\section*{Why is $f_0$ nonnegative in a first-order SHE solver whose matrix has negative row sums?}

\textbf{Question.} I am solving the stationary Boltzmann equation for electrons in a germanium resistor with a first-order spherical harmonics expansion (SHE). I use the total energy $H$ as the energy coordinate, two-point fluxes in space, and elastic and optical phonon scattering without Pauli factors. The isotropic part $f_0$ is prescribed at the contacts. I wanted to prove $f_0\ge 0$ from diagonal dominance, but with the optical phonons switched on, some rows of my matrix have a negative sum. Is the solution still nonnegative, however coarse the mesh? Can this be shown in two independent ways, and what does each proof need?

\bigskip

\textbf{Answer.} Yes, provided that the flux coefficients are nonnegative and every state can reach a contact. Particle conservation controls the \emph{column} sums of your matrix, and the first derivation builds on those. The second uses detailed balance to turn the equations into a minimisation problem.

\subsection*{The discrete equations}

Take a one-dimensional device with a given potential $\psi(x)$ and electron charge $-q$. Assume a model band that is isotropic and parabolic, with mass $m^*$, kinetic energy $\varepsilon$, speed $v$ and momentum $p=m^*v$. Its density of states is $Z(\varepsilon)\propto\sqrt{\varepsilon}$, with $Z=0$ for $\varepsilon\le0$. Let $\mu$ be the cosine of the angle between the momentum and the $x$ axis. Since $H=\varepsilon-q\psi$ is constant in free flight, the Boltzmann equation in the variables $(x,H,\mu)$ has no derivative in $H$:
\begin{equation}
v\mu\,\partial_x f+\frac{q\psi'}{p}\,(1-\mu^2)\,\partial_\mu f=Q[f].
\end{equation}

Assume that scattering is nondegenerate (no factors $1-f$) and isotropic in the final direction. There is an elastic process of strength $\kappa_e$ and a dispersionless optical phonon of strength $\kappa$, energy $\hbar\omega$ and occupation $N=1/(e^{\hbar\omega/k_BT}-1)$. With $Z_\pm=Z(\varepsilon\pm\hbar\omega)$, the total scattering rate is
\begin{equation}
\frac1\tau=\kappa_e Z+\kappa N Z_+ +\kappa(N+1)Z_- .
\end{equation}

Insert $f=f_0+\mu f_1$ and project on $1$ and $\mu$:
\begin{equation}
\frac v3\,\partial_x f_1+\frac{2q\psi'}{3p}f_1=Q_0,
\qquad
v\,\partial_x f_0=-\frac{f_1}{\tau},
\end{equation}
where $Q_0$ is the angular average of $Q$. At fixed $H$ we have $\partial_x(Zv)=2Zq\psi'/p$, so $Z$ times the left side of the first equation is $\partial_x(Zvf_1/3)$. Elastic scattering cancels in $Q_0$. Eliminating $f_1$ and writing $D=v^2\tau/3$ gives
\begin{equation}\label{eq:she}
\begin{aligned}
-\partial_x\left(ZD\,\partial_x f_0\right)
={}&\kappa ZZ_+\left[(N+1)f_0(H+\hbar\omega)-Nf_0(H)\right]\\
&+\kappa ZZ_-\left[Nf_0(H-\hbar\omega)-(N+1)f_0(H)\right].
\end{aligned}
\end{equation}

Choose nodes $x_i=i\,\delta x$ and levels $H_n=(n+\tfrac12)\Delta$, with $\hbar\omega=m\Delta$ for a positive integer $m$. A \emph{state} is a pair $a=(i,n)$ with $\varepsilon_a>0$, and $f_a$ is the value of $f_0$ there. Keep finitely many states. Those at the two end nodes form the contact set $\mathcal C$, where $f_c=g_c$ is prescribed. The others form the interior set $\mathcal I$.

Integrate \eqref{eq:she} over a box of size $\delta x\,\Delta$ and let $r_{ab}f_a$ denote the transfer of particles from $a$ to $b$. For spatial neighbours on the same level, the two-point flux gives
\begin{equation}\label{eq:flux}
r_{ab}=r_{ba}=\frac{\Delta}{\delta x}\,(ZD)_{\mathrm{face}} ,
\end{equation}
with $ZD$ evaluated midway between the nodes. For phonon partners $a=(i,n)$ and $b=(i,n+m)$,
\begin{equation}\label{eq:phonon}
r_{ab}=\delta x\,\Delta\,\kappa Z_aZ_b\,N,
\qquad
r_{ba}=\delta x\,\Delta\,\kappa Z_aZ_b\,(N+1).
\end{equation}
All other $r_{ab}$, including $r_{aa}$, vanish. A link to a state that is not kept is dropped in both directions, which imposes zero flux at the band edge and at the energy cutoff. The discrete equations are
\begin{equation}\label{eq:balance}
\sum_{b\in\mathcal I\cup\mathcal C}\left(r_{ab}f_a-r_{ba}f_b\right)=0,
\qquad a\in\mathcal I .
\end{equation}
In matrix form they read $Af=s$, with
\begin{equation}\label{eq:matrix}
A_{aa}=d_a=\sum_{b\in\mathcal I\cup\mathcal C}r_{ab},
\qquad
A_{ab}=-r_{ba}\quad(b\ne a),
\qquad
s_a=\sum_{c\in\mathcal C}r_{ca}\,g_c .
\end{equation}

For a state that has no link to a contact and whose upper phonon partner is kept, as is the lower one if it exists, the row sum is
\begin{equation}\label{eq:row}
\sum_{b\in\mathcal I}A_{ab}=\delta x\,\Delta\,\kappa Z\,(Z_--Z_+)<0 .
\end{equation}
The column sums are instead
\begin{equation}\label{eq:column}
\sum_{b\in\mathcal I}A_{ba}=\ell_a=\sum_{c\in\mathcal C}r_{ac}\ge0 ,
\end{equation}
where $\ell_a$ is the coefficient for leakage from $a$ into the contacts.

\subsection*{The statement}

Call $A$ a \emph{nonsingular M-matrix} if its off-diagonal entries are nonpositive, it is invertible, and $A^{-1}\ge0$. Inequalities between vectors or matrices are meant entry by entry. The premises are:
\begin{enumerate}
\item[(P1)] The coefficients $r_{ab}$ are nonnegative and independent of $f$.
\item[(P2)] Transfers conserve particles: the loss $r_{ab}f_a$ from $a$ is the gain of $b$, as in \eqref{eq:balance}.
\item[(P3)] From every interior state a directed chain $a\to b\to\dots\to c$ of positive coefficients leads to a contact state.
\end{enumerate}
\textbf{Claim.} $A$ is a nonsingular M-matrix. Since $g\ge0$ gives $s\ge0$, nonnegative contact data give $f=A^{-1}s\ge0$.

The coefficients \eqref{eq:flux} and \eqref{eq:phonon} satisfy (P1) and (P2). For (P3) it suffices to keep all states up to a top level, with the highest $m$ levels lying above the band edge throughout the device. Repeated absorption then takes any state to one of these levels, and that level leads to a contact.

The off-diagonal signs follow from (P1) and \eqref{eq:matrix}. It remains to show that $A^{-1}$ exists and is nonnegative.

\subsection*{First derivation: a random walk and its Neumann series}

By (P3) every interior state has an outgoing link, so $d_a>0$. Define
\begin{equation}
\Lambda=\operatorname{diag}(d_a),
\qquad
P_{ba}=\frac{r_{ab}}{d_a}\quad(a,b\in\mathcal I),
\qquad\text{so that}\qquad
A=(I-P)\Lambda .
\end{equation}
The matrix $P$ is nonnegative, and by \eqref{eq:column} its column $a$ sums to $1-\ell_a/d_a$. It therefore describes a walker who jumps from $a$ to $b$ with probability $P_{ba}$ and is absorbed by a contact with probability $\ell_a/d_a$. The probability that a walker starting at $a$ survives $j$ jumps is
\begin{equation}
\sigma_a(j)=\sum_{b\in\mathcal I}(P^j)_{ba}.
\end{equation}
In the norm $\|\cdot\|_1$, the largest absolute column sum, this gives $\|P^j\|_1=\max_a\sigma_a(j)\le1$.

Let $S$ be the number of interior states. A shortest chain from $a$ to a contact visits no state twice, so it has at most $S$ jumps. The probability $w_a$ of following it is a product of positive factors $r/d$, hence positive. A walker who follows it has been absorbed after $S$ jumps, so $\sigma_a(S)\le1-w_a$. As there are finitely many states, $w=\min_a w_a$ is positive, and
\begin{equation}
\|P^S\|_1\le1-w<1 .
\end{equation}
Grouping the powers of $P$ in blocks of $S$ yields
\begin{equation}
\sum_{j=0}^\infty\|P^j\|_1\le S\sum_{t=0}^\infty(1-w)^t=\frac Sw .
\end{equation}
The series $\sum_jP^j$ thus converges, $P^j\to0$, and the spectral radius of $P$ is below one. Letting $J\to\infty$ in $(I-P)\sum_{j<J}P^j=I-P^J$ shows that the series inverts $I-P$. Hence
\begin{equation}\label{eq:series}
A^{-1}=\Lambda^{-1}\sum_{j=0}^\infty P^j\ge0 ,
\end{equation}
because each term is nonnegative. This proves the claim.

\subsection*{Second derivation: a minimum principle}

Introduce the weights $M_a=e^{-H_a/k_BT}$. Spatial neighbours have equal weights and equal coefficients. For phonon partners, with $b$ the upper state, $r_{ab}/r_{ba}=N/(N+1)=e^{-\hbar\omega/k_BT}=M_b/M_a$. Every link thus obeys detailed balance:
\begin{equation}\label{eq:db}
C_{ab}\equiv r_{ab}M_a=r_{ba}M_b=C_{ba}\ge0 .
\end{equation}
Substitute $f_a=M_au_a$. The system becomes $Ku=s$ with the symmetric matrix $K=A\operatorname{diag}(M_a)$, which acts as
\begin{equation}
(Ku)_a=\sum_{b\in\mathcal I}C_{ab}(u_a-u_b)+\ell_aM_au_a .
\end{equation}
Multiply by $u_a$, sum over $a$, and pair the terms $(a,b)$ and $(b,a)$:
\begin{equation}\label{eq:form}
u^{\mathsf T}Ku=\frac12\sum_{a,b\in\mathcal I}C_{ab}(u_a-u_b)^2+\sum_{a\in\mathcal I}\ell_aM_au_a^2 .
\end{equation}
This is nonnegative. If it vanishes, $u$ has equal values at the two ends of each interior link and is zero wherever $\ell_a>0$. By (P3) every state is chained to a state with $\ell_a>0$, so $u=0$. Therefore $K$ is positive definite, and $K$ and $A$ are invertible.

Now take \emph{any} vector $s\ge0$ and define
\begin{equation}
\Phi(u)=\tfrac12\,u^{\mathsf T}Ku-s^{\mathsf T}u .
\end{equation}
With $u^*=K^{-1}s$, expansion gives
\begin{equation}
\Phi(u^*+y)-\Phi(u^*)=\tfrac12\,y^{\mathsf T}Ky ,
\end{equation}
so $u^*$ is the unique minimiser of $\Phi$.

Compare it with the vector $|u^*|$ of absolute values. The first sum in \eqref{eq:form} does not increase, since $\bigl||u_a|-|u_b|\bigr|\le|u_a-u_b|$. The second sum is unchanged. The term $-s^{\mathsf T}u$ does not increase, since $s\ge0$. So $\Phi(|u^*|)\le\Phi(u^*)$, and uniqueness forces $u^*=|u^*|\ge0$. Choosing for $s$ each unit vector in turn shows that each column of $K^{-1}$ is nonnegative. Hence
\begin{equation}
A^{-1}=\operatorname{diag}(M_a)\,K^{-1}\ge0 ,
\end{equation}
which proves the claim again.

Detailed balance also gives a two-sided bound. By \eqref{eq:db}, any constant multiple of $M$ solves \eqref{eq:balance}. Let $u_-$ and $u_+$ be the smallest and largest values of $g_c/M_c$ on the contacts. Then $f-u_-M$ and $u_+M-f$ are solutions with nonnegative contact data, so
\begin{equation}\label{eq:bound}
u_-\,e^{-H_a/k_BT}\le f_a\le u_+\,e^{-H_a/k_BT}.
\end{equation}

\subsection*{Both routes on a small grid}

For the phonon take the transverse optical wavenumber of germanium, $300.9\,\mathrm{cm}^{-1}$ (compiled value, Ioffe Institute), so that $\hbar\omega=37.3$ meV. At $T=300$ K the occupation is $N=0.309$. The remaining parameters are assumed, and the results belong to this model: $m^*=0.2\,m_e$, $\nu_o=\kappa Z(\hbar\omega)=1.0 \times 10^{12}\,\mathrm{s}^{-1}$ and $\nu_e=\kappa_eZ(\hbar\omega)=3.0 \times 10^{12}\,\mathrm{s}^{-1}$.

Divide a resistor of length $1000$ nm into four cells and set $\Delta=\hbar\omega$. Let $\psi$ rise linearly from zero to $V=4\hbar\omega/q=149$ mV. The kinetic energies are then $(k+\tfrac12)\hbar\omega$ with $k=n+i$. Keep $k=0,\dots,5$ at each node, which gives 18 unknowns. A spatial link joins $k$ at node $i$ to $k+1$ at node $i+1$. Emission down to $k=0$ followed by a step to the right, repeated as needed, establishes (P3).

In units of $\delta x\,\Delta\,Z(\hbar\omega)\,\nu_o$, the phonon coefficients between $k$ and $k+1$ are $\sqrt{(k+\frac12)(k+\frac32)}$ times $N$ or $N+1$. The spatial coefficients are
\begin{equation}
G_k=\frac{\gamma\,(k+1)^{3/2}}{(\nu_e/\nu_o)\sqrt{k+1}+N\sqrt{k+2}+(N+1)\sqrt k},
\qquad
\gamma=\frac{2\hbar\omega}{3m^*\nu_o^2\,\delta x^2}=0.350.
\end{equation}
In these units the row for $i=2$, $k=1$ sums to $-1.07$, in agreement with \eqref{eq:row}. The spectral radius of $P$ is nevertheless $0.934$, below one.

Prescribe $g=g_0\,e^{-\varepsilon/k_BT}$ at both contacts, with $g_0>0$. The series \eqref{eq:series} and the minimiser of $\Phi$ give the same values of $f_0/g_0$:
\begin{center}
\begin{tabular}{ccccc}
$k$ & contacts & $i=1$ & $i=2$ & $i=3$\\
\hline
0 & $0.486$ & $0.434$ & $0.424$ & $0.406$\\
1 & $0.115$ & $0.130$ & $0.127$ & $0.122$\\
2 & $0.0271$ & $0.0348$ & $0.0359$ & $0.0344$\\
3 & $0.00640$ & $0.00908$ & $0.00990$ & $0.00963$\\
4 & $0.00151$ & $0.00234$ & $0.00270$ & $0.00268$\\
5 & $3.57 \times 10^{-4}$ & $6.06 \times 10^{-4}$ & $7.32 \times 10^{-4}$ & $7.49 \times 10^{-4}$
\end{tabular}
\end{center}
All entries are positive. The interior values of $u/g_0$ run from $0.0110$ to $0.401$, inside the limits $e^{-qV/k_BT}=0.00311$ and $1$ set by \eqref{eq:bound}.

Compared with the contact distribution $g_0\,e^{-\varepsilon/k_BT}$, the solution at the middle node $i=2$ is depleted at the lowest level and enhanced at the higher ones, by a factor of 2.0 at $k=5$. The figure shows both against kinetic energy, for $T=300$ K and $V=149$ mV, together with the two bounds \eqref{eq:bound} at that node. On the logarithmic scale the bounds are parallel lines, and the solution stays between them, so the lower one keeps it away from zero at every level.

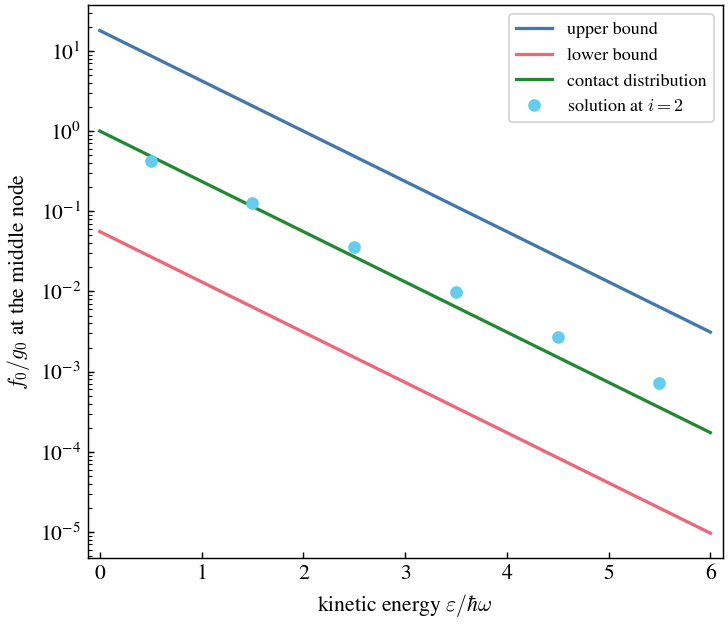

\subsection*{What each route assumes}

\textbf{Both routes} use a finite set of states and (P1)--(P3). Neither restricts the size of $\delta x$ or of the applied voltage. Nondegeneracy enters through (P1), since Pauli factors would make the coefficients depend on $f$. The sign condition, conservation and connectivity each have a counterexample when dropped:
\begin{itemize}
\item \emph{Signs.} Join one interior state to two contacts with flux coefficients $2$ and $-1$, and take contact values $0$ and $1$ respectively. The solution is $f=-1$.
\item \emph{Conservation.} Join each of two states with coefficient $1$ to a contact of value $1$. Let each lose particles by scattering with coefficient $1$ but gain from the other with coefficient $3$. Then $2f_a-3f_b=2f_b-3f_a=1$, so $f_a=f_b=-1$.
\item \emph{Connectivity.} Suppose some states cannot reach a contact. No link leads out of their set, so their columns of $A$ vanish outside that set and sum to zero within it. These columns are linearly dependent, and $A$ is singular. A level trapped in a potential well with $\kappa=0$ is such a set. Given (P1) and (P2), premise (P3) is thus necessary as well as sufficient.
\end{itemize}

\textbf{The random walk} needs nothing further. It uses no relation between $r_{ab}$ and $r_{ba}$, so it covers a phonon occupation that varies with position. It also covers pure emission, $N=0$, provided that the chains in (P3) follow the allowed direction of the links.

\textbf{The minimum principle} needs in addition positive weights that satisfy \eqref{eq:db}, which phonons at a uniform temperature supply. Multiplying \eqref{eq:db} around a closed loop shows that the product of the coefficients must be the same in both senses. If the occupation depends on the node, the loop $(i,n)\to(i+1,n)\to(i+1,n+m)\to(i,n+m)\to(i,n)$ has the ratio of forward to backward products
\begin{equation}
\frac{N_{i+1}\,(N_i+1)}{N_i\,(N_{i+1}+1)} ,
\end{equation}
which differs from one when $N_{i+1}\ne N_i$. No such weights then exist, and positivity rests on the first derivation. Where detailed balance holds, the second derivation gives, besides $f_0\ge0$, a symmetric positive definite form of the equations and the bound \eqref{eq:bound}.